# Apparent volatility enthalpy of AlF₃ with Al₂F₆ in the vapour

## System and conventions

Nitrogen flows over pure condensed AlF₃ in a hot exhaust section at 1100 K and leaves saturated. I want the temperature slope of the aluminium it carries. My premises are:

- The condensed phase is pure and stays present. Nitrogen neither dissolves in it nor reacts.
- The gas is an ideal mixture at fixed total pressure $P$. Its aluminium-bearing species are the monomer AlF₃ (pressure $p_1$) and the dimer Al₂F₆ (pressure $p_2$).
- Gas and condensed phase are in equilibrium.

A monomer carries one Al atom and a dimer two, so the amount of Al per mole of gas mixture is $q/P$, with

$$q = p_1 + 2p_2 .$$

At fixed $P$ the metal content is therefore proportional to $q$, and I define the apparent volatility enthalpy as

$$H_\text{app} = -R\,\frac{d\ln q}{d(1/T)} .$$

The enthalpies are counted per mole of gas molecule formed: $H_1$ for AlF₃(c) → AlF₃(g), and $H_2$ for 2 AlF₃(c) → Al₂F₆(g). For the gas reaction 2 AlF₃(g) → Al₂F₆(g) I write $K = p_2/p_1^2$ and $\Delta H_d$. Adding reactions gives

$$H_2 = 2H_1 + \Delta H_d .$$

The numbers belong to a model aluminium fluoride. At 1100 K I assume a monomer saturation pressure $p_s$ of 10 Pa, a dimerisation constant $K$ of 0.01 Pa⁻¹, $H_1$ = 290 kJ/mol and $\Delta H_d$ = −210 kJ/mol. Hence $H_2$ = 370 kJ/mol. Here $p_s$ is the pressure at which AlF₃(g) is in equilibrium with the condensed phase.

## Wrong attempt

**This attempt is wrong. Its result must not be used.**

I split the process into two stages. First the condensed phase evaporates as monomer until the pressure reaches $p_s$, which obeys

$$-R\,\frac{d\ln p_s}{d(1/T)} = H_1 . \tag{W1}$$

Then the monomers pair up in the gas. Each dimer uses two monomers, so the monomer pressure drops while the aluminium supplied in the first stage is shared out:

$$p_1 + 2p_2 = p_s . \tag{W2}$$

With $p_2 = Kp_1^2$ this is a quadratic equation for $p_1$. Its positive root is

$$p_1 = \frac{\sqrt{1+8Kp_s}-1}{4K} . \tag{W3}$$

For the model I get $p_1$ = 8.54 Pa and $p_2$ = 0.729 Pa. The metal content follows from (W2) without the root: $q = p_s$. Taking the slope with (W1), I conclude

$$H_\text{app} = H_1 \qquad \text{(wrong)} . \tag{W4}$$

So the attempt puts the apparent enthalpy at 290 kJ/mol, whatever the value of $K$.

## The symptom

I test the final state of the attempt against the condensed phase. The chemical potential of the monomer in the gas is

$$\mu_1 = \mu_1^\circ + RT\ln\frac{p_1}{p^\circ},$$

where $p^\circ$ is the standard pressure. By the definition of $p_s$, the condensed phase has the potential $\mu_c = \mu_1^\circ + RT\ln(p_s/p^\circ)$. Subtraction gives

$$\mu_c - \mu_1 = RT\ln\frac{p_s}{p_1} .$$

With $p_1$ from (W3) the difference is 1.44 kJ/mol. It is positive, so AlF₃ still lowers its Gibbs energy by evaporating. The gas that I called saturated is undersaturated, in contradiction to the premise of equilibrium.

The temperature slope shows the same fault. Let $h$ be the slope $-R\,d\ln p_1/d(1/T)$ of the monomer pressure in the attempt. Since $p_2 = Kp_1^2$, the dimer slope is $2h+\Delta H_d$. Differentiating (W2) gives

$$p_1h + 2p_2(2h+\Delta H_d) = p_sH_1,$$

and therefore

$$h = \frac{p_sH_1 - 2p_2\,\Delta H_d}{p_1+4p_2} .$$

The model value is 280 kJ/mol. A monomer in equilibrium with the condensed phase must have the slope $H_1$ = 290 kJ/mol. The two disagree.

## The faulty line

The fault is (W2). It treats the aluminium in the gas as a fixed stock, delivered once and then divided between monomer and dimer. That leaves $p_1$ free to fall as dimers form. But the condensed phase is still there. Whenever pairing lowers $p_1$ below $p_s$, more AlF₃ evaporates, until $\mu_1 = \mu_c$ again. The correct condition is

$$p_1 = p_s \quad\text{in place of}\quad p_1+2p_2 = p_s .$$

The aluminium in the dimers is then an addition to the monomer content, and the condensed phase supplies it. Equation (W1) stands, and so does $p_2 = Kp_1^2$.

## Mended derivation

**Monomer.** Equilibrium requires

$$\mu_c = \mu_1^\circ + RT\ln\frac{p_1}{p^\circ} .$$

I divide by $T$ and differentiate with respect to $1/T$ at fixed $P$. By the Gibbs–Helmholtz relation, the derivative of $\mu/T$ is the molar enthalpy, so

$$-R\,\frac{d\ln p_1}{d(1/T)} = H_1^\circ(\text{g}) - H_c = H_1 . \tag{1}$$

**Dimer.** Two formula units of condensed phase make one dimer:

$$2\mu_c = \mu_2^\circ + RT\ln\frac{p_2}{p^\circ} .$$

The same operation gives

$$-R\,\frac{d\ln p_2}{d(1/T)} = H_2^\circ(\text{g}) - 2H_c = H_2 . \tag{2}$$

At a given temperature and total pressure, both partial pressures are thus fixed by the condensed phase.

**Metal content.** Since $dp_i = p_i\,d\ln p_i$, equations (1) and (2) give

$$-R\,\frac{dq}{d(1/T)} = p_1H_1 + 2p_2H_2 .$$

Division by $q$ yields the result:

$$\boxed{H_\text{app} = \frac{p_1H_1+2p_2H_2}{p_1+2p_2}} \tag{3}$$

The factor 2 counts the aluminium atoms in a dimer. $H_2$ is not halved, because it is the slope of $\ln p_2$ and belongs to one mole of dimer.

With the share of aluminium carried by dimers,

$$w = \frac{2p_2}{p_1+2p_2},$$

the result becomes

$$H_\text{app} = H_1 + w\,(H_2-H_1) . \tag{4}$$

For $w \to 0$ it goes to $H_1$, and for $w \to 1$ to $H_2$.

The apparent enthalpy climbs from $H_1$ towards $H_2$ as the dimerisation constant $K$ grows, whereas the wrong attempt stays at $H_1$ for every $K$. The curve is equation (3) for the model at 1100 K, with $p_s$ = 10 Pa, $H_1$ = 290 kJ/mol and $\Delta H_d$ = −210 kJ/mol held fixed.

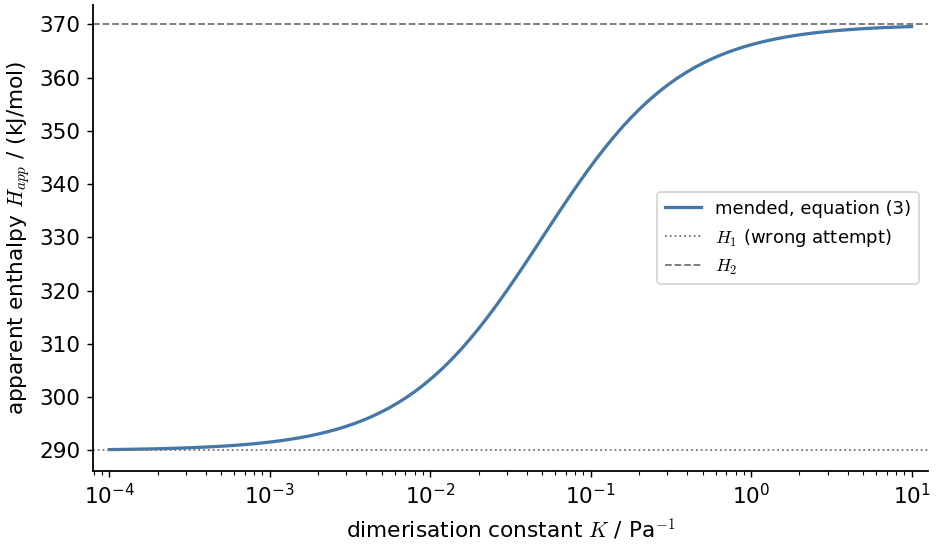

## Size of the error at 1100 K

The mended state has $p_1$ = 10 Pa and $p_2 = Kp_s^2$ = 1 Pa. The dimers carry 16.7 % of the aluminium.

| Quantity | Wrong attempt | Mended |
|---|---:|---:|
| $p_1$ / Pa | 8.54 | 10 |
| $p_2$ / Pa | 0.729 | 1 |
| $q$ / Pa | 10 | 12 |
| $H_\text{app}$ / (kJ/mol) | 290 | 303 |

The slip costs two things. The metal content comes out too low by $2p_2$, which is the fraction $w$ of the correct value. By (4), the apparent enthalpy is too low by

$$w\,(H_2-H_1),$$

which is 13.3 kJ/mol in the model. Used backwards, (W4) does equal damage: if I took the slope of $\ln q$ at this temperature for $H_1$, I would overstate $H_1$ by the same amount.

## What heating does to the error

Dimerisation is exothermic in the model, so $K$ falls on heating. It is tempting to infer that the dimer share falls too. Over the condensed phase I have to look at

$$\frac{p_2}{p_1} = Kp_1,$$

whose slope $-R\,d\ln(p_2/p_1)/d(1/T)$ is

$$\Delta H_d + H_1 = H_2 - H_1 .$$

This is 80 kJ/mol here, a positive number. The rise of the saturated monomer pressure outweighs the fall of $K$, and the dimer share grows.

If $H_1$ and $H_2$ are taken as independent of temperature, I can differentiate (4). From the slopes of $p_1$ and $p_2$,

$$\frac{dw}{dT} = \frac{w(1-w)(H_2-H_1)}{RT^2},$$

and so

$$\frac{dH_\text{app}}{dT} = \frac{w(1-w)(H_2-H_1)^2}{RT^2} . \tag{5}$$

At 1100 K this is 88.4 J/(mol K). The right-hand side is positive for $0<w<1$ and $H_2\neq H_1$, whichever enthalpy is larger. A plot of $\ln q$ against $1/T$ is therefore curved, although $\ln p_1$ and $\ln p_2$ are both straight lines.

I carry the model to 1200 K with the same constant enthalpies:

- The monomer pressure becomes 140 Pa and the dimer pressure 29.1 Pa.
- The metal pressure $q$ becomes 199 Pa. The wrong attempt gives 140 Pa.
- The shortfall of the wrong attempt grows from 16.7 % to 29.3 %.
- The local value of $H_\text{app}$ rises to 313 kJ/mol.

A straight line through the two points of $\ln q$ has the slope enthalpy 308 kJ/mol. It is the average of $H_\text{app}$ over $1/T$ between the two temperatures, and it lies between the two local values.

## If the content is taken per volume

The amount of aluminium per volume of hot gas is $c = q/(RT)$. The extra factor $1/T$ changes the slope:

$$-R\,\frac{d\ln c}{d(1/T)} = H_\text{app} - RT .$$

At 1100 K the model then gives 294 kJ/mol. Before I compare a slope with (3), I therefore convert the content to Al per mole of gas mixture at fixed total pressure.